\section*{Margin notes on the reciprocity rule for zeroth-order in-device overlay: the symmetry of the aligned cell}

\paragraph{The rule.}
Gate lines run along $y$ above silicon fins that run along $x$. The overlay $d$ is the displacement of the gate layer along $+x$ relative to the fin layer. Light with in-plane wave vector $\boldsymbol\kappa$ is reflected specularly, and $R_{ab}=|r_{ab}|^2$ is the reflected power in polarisation $a$ per incident power in polarisation $b$. Let the stack be linear and static, with a symmetric permittivity tensor and permeability $\mu_0$. Then, for every $d$,
\begin{equation}
R_{ss}(\boldsymbol\kappa)=R_{ss}(-\boldsymbol\kappa),\qquad
R_{pp}(\boldsymbol\kappa)=R_{pp}(-\boldsymbol\kappa).
\label{co}
\end{equation}
If, in addition, the aligned cell is unchanged by a rotation of $180^\circ$ about the surface normal, the cross-polarised difference
\begin{equation}
D(d)=R_{sp}(\boldsymbol\kappa;d)-R_{ps}(\boldsymbol\kappa;d)
\label{D}
\end{equation}
satisfies $D(-d)=-D(d)$, and so $D(0)=0$. The assumption examined here is the rotation symmetry. In the thin-sheet model below, when the response of each fin segment falls linearly to zero over a short length $t$ at its $+x$ end, the zero of $D$ moves to $d=-t/4$ to first order in $t$.

\paragraph{Note 1: which field amplitudes are compared.}
The time factor is $e^{-i\omega t'}$, with $t'$ the time, and $z$ points up, towards the source. The medium of incidence is uniform, isotropic and lossless, with wave number $k$. Every wave is described by its tangential electric field. The index $p$ denotes the component along $\hat{\boldsymbol\kappa}$, and $s$ the component along $\hat{\mathbf z}\times\hat{\boldsymbol\kappa}$. Maxwell's equations for a plane wave with in-plane vector $\mathbf K$ give $\hat{\mathbf z}\times\mathbf H=-Y\mathbf E_t$ for an upgoing wave and $+Y\mathbf E_t$ for a downgoing one, where
\begin{equation}
Y(\mathbf K)=\frac{1}{\omega\mu_0}\left(q_K+\frac{\mathbf K\mathbf K^{T}}{q_K}\right),\qquad q_K=\sqrt{k^2-K^2}.
\label{Y}
\end{equation}
The root has a positive imaginary part when $K>k$. The matrix $Y$ is symmetric and even in $\mathbf K$. If $\rho$ turns the incident tangential field into the reflected one, set $W=Y\rho$. Power normalisation then gives $r_{ab}=W_{ab}/\sqrt{Y_aY_b}$, with $Y_p=k^2/(\omega\mu_0q)$, $Y_s=q/(\omega\mu_0)$ and $q=q_\kappa$. Reversing $\boldsymbol\kappa$ reverses both basis vectors, which leaves each element $W_{ab}$ of a given matrix unchanged.

\paragraph{Note 2: why reciprocity transposes the reflection matrix.}
Take one solution with in-plane vector $\boldsymbol\kappa$ and incident field $\mathbf a_1$, and a second with $-\boldsymbol\kappa$ and $\mathbf a_2$. Lorentz reciprocity makes the flux of $\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1$ through the boundary of one cell vanish. The side faces cancel in pairs, because the two Bloch factors multiply to 1. In a uniform isotropic half-space below the structure all waves leave downwards. Order $\mathbf G$ of the first solution pairs with order $-\mathbf G$ of the second, and the symmetry of $Y$ cancels each pair. The evanescent orders above the structure cancel in the same way. The specular waves at the top face leave
\begin{equation}
\mathbf a_2^{T}\,W(\boldsymbol\kappa)\,\mathbf a_1=\mathbf a_1^{T}\,W(-\boldsymbol\kappa)\,\mathbf a_2
\quad\Longrightarrow\quad W(-\boldsymbol\kappa)=W(\boldsymbol\kappa)^{T}.
\label{rec}
\end{equation}
The diagonal elements give (\ref{co}). No spatial symmetry of the cell has been used, so neither an overlay nor a misshapen fin can unbalance the co-polarised pair. The off-diagonal elements give $R_{sp}(\boldsymbol\kappa)=R_{ps}(-\boldsymbol\kappa)$, which still compares two different directions of incidence.

\paragraph{Note 3: where the rotation symmetry enters.}
To compare $R_{sp}$ and $R_{ps}$ at the same $\boldsymbol\kappa$, a second relation between $\boldsymbol\kappa$ and $-\boldsymbol\kappa$ is needed. A rotation by $180^\circ$ about $z$ supplies it. It reverses all in-plane vectors, so the rotated cell has at $-\boldsymbol\kappa$ the matrix that the original cell has at $\boldsymbol\kappa$. Let $v(x)$ be the profile of the fin layer along the fins, and let the gate profile be even about the gate centre. The rotation changes $d$ into $-d$ and $v(x)$ into $\bar v(x)=v(-x)$. Together with (\ref{rec}),
\begin{equation}
W(\boldsymbol\kappa;d,v)=W(\boldsymbol\kappa;-d,\bar v)^{T},
\qquad
D(d,v)=-D(-d,\bar v).
\label{sym}
\end{equation}
For $\bar v=v$ this is the oddness of $D$. For $\bar v\neq v$ it relates two different structures, and it no longer sets $D(0,v)$ to zero. If $\tau$ scales the odd part of $v$, equation (\ref{sym}) reads $D(d,\tau)=-D(-d,-\tau)$. A term linear in $\tau$ is therefore allowed, on the same footing as the term linear in $d$.

\paragraph{Note 4: why the fins must be cut.}
Unbroken fins are unchanged by a displacement along $x$, and unbroken gates by one along $y$. Two crossed sets of unbroken lines thus form the same structure for every overlay, up to a common translation. A common translation multiplies the incident and the reflected specular wave by phases that cancel in $r_{ab}$. In the model below each fin is therefore cut once per gate pitch $p$. A segment occupies $-L/2<x<L/2$, and $d$ is the distance from the midpoint of this interval to the gate centre. The fins are symmetric across their width, and their own pitch does not exceed $p$.

\paragraph{Note 5: a model with a closed answer.}
Let both layers be thin sheets in one uniform host, the gates at $z=0$ and the fins at $z=-h$. Each sheet responds to the field that reaches it from outside the sheet, with in-plane dipole moments. The interaction within a layer is contained in its response. In units of the host permittivity, the surface polarisation per field is
\begin{equation}
\chi_g=\begin{pmatrix}g_x&0\\0&g_y\end{pmatrix}u(x-d),\qquad
\chi_f=\begin{pmatrix}f_x&0\\0&f_y\end{pmatrix}v(x).
\label{chi}
\end{equation}
Here $u$ is 1 on a gate of width $w$ and 0 elsewhere, and $f_x,f_y$ are averages over $y$. The averages suffice for one exchange of light between the layers, because the gates cannot return a $y$ component of momentum given by the fins. The jump of $\hat{\mathbf z}\times\mathbf H$ across a polarised sheet gives the tangential field at distance $\zeta$ as
\begin{equation}
g_{\mathbf K}(\zeta)=\frac{i}{2q_K}\left(k^2-\mathbf K\mathbf K^{T}\right)e^{iq_K\zeta}
\label{green}
\end{equation}
times the surface polarisation. Let $T$ be the matrix that gives the total specular source per incident field, with propagation phases included. Then $\rho=g_{\boldsymbol\kappa}(0)\,T$, and (\ref{Y}) yields $r_{sp}=\tfrac{i}{2}kT_{sp}$ and $r_{ps}=\tfrac{i}{2}kT_{ps}$.

\paragraph{Note 6: the two parts of the cross-polarised amplitude.}
Let $\psi$ be the azimuth of $\boldsymbol\kappa$ measured from $x$. Projection on the $s$ and $p$ directions gives $T_{sp}=S-A$ and $T_{ps}=S+A$, with
\begin{equation}
S=\tfrac12\sin2\psi\,(T_{yy}-T_{xx})+\tfrac12\cos2\psi\,(T_{xy}+T_{yx}),\qquad
A=\tfrac12(T_{xy}-T_{yx}).
\label{SA}
\end{equation}
Hence $D=-k^2\,\mathrm{Re}(S^*A)$. A difference of powers requires both parts. Single scattering supplies $S$. With $u_0$ and $v_0$ the mean values of the profiles, $a=(g_y-g_x)u_0$ and $b=(f_y-f_x)v_0$,
\begin{equation}
S=\tfrac12\sin2\psi\left(a+b\,e^{2iqh}\right).
\label{S}
\end{equation}
These means do not depend on $d$. The overlay enters through $A$, which needs one exchange between the layers.

\paragraph{Note 7: how evanescent orders carry the overlay.}
Put $G_n=2\pi n/p$, and let $u_n,v_n$ be the Fourier coefficients with factor $e^{iG_nx}$. For $p<\pi/k$ all orders with $n\neq0$ are evanescent at every angle of incidence. An exchange transfers $G_n$ at one layer and $-G_n$ at the other. Light can visit the fins first or the gates first, and the two paths carry $v_ne^{iG_nd}$ and its complex conjugate. In $T_{xy}-T_{yx}$ their difference survives, multiplied by $\Delta=g_xf_y-g_yf_x$. With $Q_\pm=\sqrt{(\kappa_x\pm G_n)^2+\kappa_y^2-k^2}$ the result is
\begin{equation}
A=-\tfrac{i}{2}\,\Delta\,e^{iqh}B(d),\qquad
B(d)=\sum_{n\ge1}c_n\,\mathrm{Im}\!\left(v_ne^{iG_nd}\right),
\label{A}
\end{equation}
\begin{equation}
c_n=\kappa_yu_n\left[(G_n+\kappa_x)\frac{e^{-Q_+h}}{Q_+}+(G_n-\kappa_x)\frac{e^{-Q_-h}}{Q_-}\right].
\label{c}
\end{equation}
Let the responses $g_x,g_y,f_x,f_y$ be real. Insertion in $D=-k^2\,\mathrm{Re}(S^*A)$ then gives, to lowest order in them,
\begin{equation}
D(d)=-\frac{k^2}{4}\,\sin2\psi\;\Delta\,(a-b)\,\sin(qh)\;B(d).
\label{Dmodel}
\end{equation}
For an even fin profile $v_n$ is real, $B$ contains $v_n\sin G_nd$, and $D$ is odd, as the rule demands. The prefactor shows what else the signal needs. It vanishes at azimuths $0$ and $90^\circ$, and it vanishes when the two layers have proportional responses, $g_x/g_y=f_x/f_y$.

\paragraph{Note 8: the first correction.}
Now drop the rotation symmetry. Let the response of each fin segment fall linearly from its full value at $x=L/2-t$ to zero at $x=L/2$, while the left end stays sharp. Integration over the segment gives
\begin{equation}
\mathrm{Im}\!\left(v_ne^{iG_nd}\right)=\frac{1}{G_np}\left[\frac{\sin(G_nt/2)}{G_nt/2}\cos G_n\!\left(d-\frac{L-t}{2}\right)-\cos G_n\!\left(d+\frac L2\right)\right].
\label{taper}
\end{equation}
To first order in $d$ and $t$ the bracket is $2G_n\sin(G_nL/2)\,(d+t/4)$. The same sum $d+t/4$ appears in every harmonic, so the weights $c_n$ do not affect it:
\begin{equation}
B(d)=\left(d+\frac t4\right)\frac2p\sum_{n\ge1}c_n\sin\frac{G_nL}{2},
\qquad
D(d)=D'\left(d+\frac t4\right),
\label{result}
\end{equation}
where $D'$ is the slope of the symmetric cell at $d=0$. If this slope is not zero, the zero of $D$ lies at
\begin{equation}
d_0=-\frac t4 .
\label{d0}
\end{equation}
A reading that takes $D=0$ as perfect alignment thus reports $d+t/4$ in place of $d$. This error contains no wavelength, no angle, no gate width and no response of silicon or gate.

\paragraph{Note 9: why the quarter survives repeated exchange.}
In every term of the multiple-exchange series between the sheets, $v$ appears in integrals $\int v(x)F(x)\,dx$. The factor $F$ is smooth, since it is built from the incident wave and from fields that have crossed the gap $h$. The taper removes $\tfrac t2F(L/2)$ from such an integral, up to terms of order $t^2$. A sharp end moved inwards by $t/2$ removes the same amount. To first order in $t$ the tapered segment is therefore equivalent to a sharp segment from $-L/2$ to $L/2-t/2$. That segment is symmetric about $x=-t/4$, and the original rule applies to it with this point as origin. Each term of the series thus places the zero at $-t/4$, with a remainder of order $t^2$.

\paragraph{Note 10: the size for gates over fins.}
Take a gate pitch of 54~nm, a gate width of 18~nm, fin segments of 36~nm, a vacuum wavelength of 500~nm, an angle of incidence of 40$^\circ$ inside the host and an azimuth of 30$^\circ$. The host index 1.5 and the layer distance $h=$ 20~nm are assumed. The assumed responses are $g_x=$ 1~nm, $g_y=$ 3~nm, $f_x=$ 2.5~nm and $f_y=$ 1~nm. The table compares (\ref{d0}) with the zero of $B$, computed from (\ref{taper}) with eight harmonics, for three assumed taper lengths.

\begin{center}
\begin{tabular}{ccc}
taper $t$ (nm) & $-t/4$ (nm) & zero of $B$ (nm)\\ \hline
2 & −0.500 & −0.506\\
4 & −1 & −1.02\\
8 & −2 & −2.06
\end{tabular}
\end{center}

In each row the two columns differ by less than a twentieth of $t/4$. For the middle row the displaced zero amounts to 51 per cent of an assumed overlay tolerance of 2~nm. At perfect alignment the same taper leaves a relative difference
\begin{equation}
\frac{R_{sp}-R_{ps}}{R_{sp}+R_{ps}}=-\frac{2\Delta(a-b)\sin(qh)\,B(0)}{\sin2\psi\,\left(a^2+b^2+2ab\cos2qh\right)}
\label{contrast}
\end{equation}
of 2.8 × 10⁻⁴, to lowest order in the responses. This number depends on the assumed responses. The displacement $-t/4$ does not.

The overlay $d$ is varied in the figure, which shows $B(d)$ divided by the slope of the symmetric cell at $d=0$, for sharp segments and for tapers of 4 and 8 nm. The gate pitch of 54 nm, the gate width of 18 nm, the segment length of 36 nm, the layer distance of 20 nm and the optical conditions above are held fixed. The symmetric cell gives zero at $d=0$, while the tapered cells cross zero at negative $d$, close to the marked values $-t/4$.

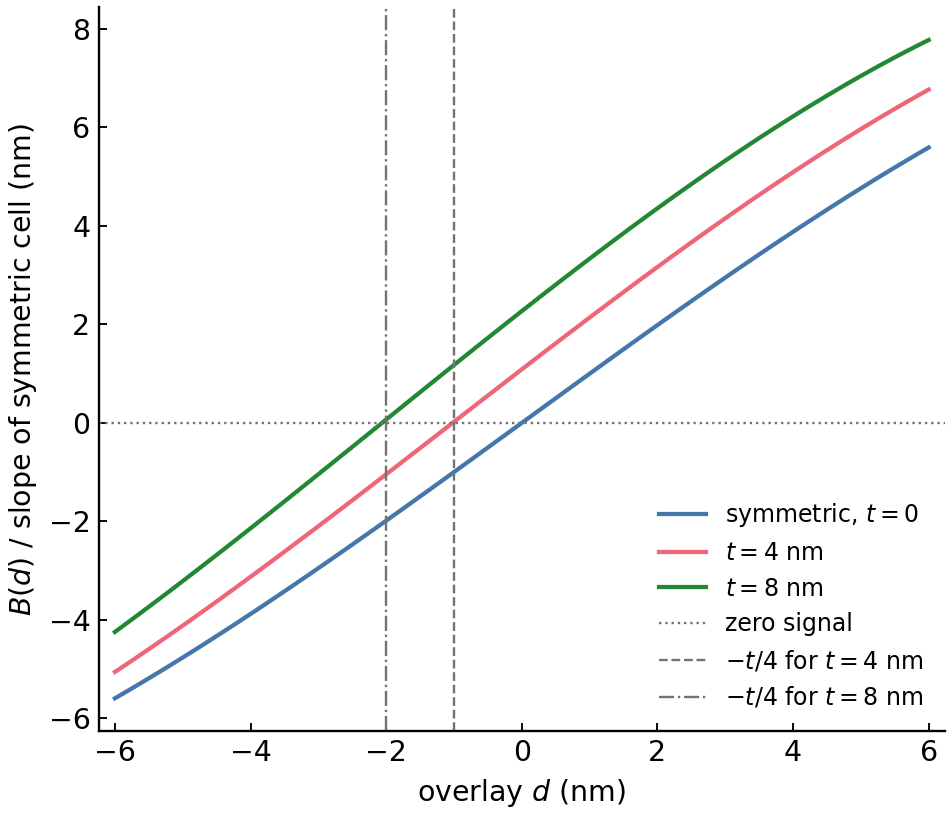

\paragraph{Note 11: turning the wafer does not remove the error.}
Turn the whole cell by $180^\circ$ and keep the optics fixed. The turned cell has at $\boldsymbol\kappa$ the matrix $W(-\boldsymbol\kappa)$ of the original, and by (\ref{rec}) this is $W(\boldsymbol\kappa)^T$. Therefore
\begin{equation}
D_{\mathrm{turned}}=-D
\label{turn}
\end{equation}
for every cell, symmetric or not. The second reading repeats the first with the opposite sign. In (\ref{result}) both $d$ and $t/4$ change sign on turning, so half the difference of the two readings still contains $d+t/4$. What the combination does remove is an additive detector offset that stays fixed while the wafer turns.

\paragraph{Note 12: programmed offsets do not remove it either.}
Let two targets carry the same taper and the known extra displacements $+\delta$ and $-\delta$. Within the linear range, $D_\pm=D'(d\pm\delta+t/4)$. The unknown slope cancels in
\begin{equation}
\delta\,\frac{D_++D_-}{D_+-D_-}=d+\frac t4 ,
\label{two}
\end{equation}
but the taper remains in full. Without a separate value of $t$, the linear signal cannot distinguish a gate displaced by $t/4$ from a perfectly placed gate over tapered fin segments. A separate value of $t$ turns (\ref{two}) into a measurement of $d$, by subtraction of $t/4$.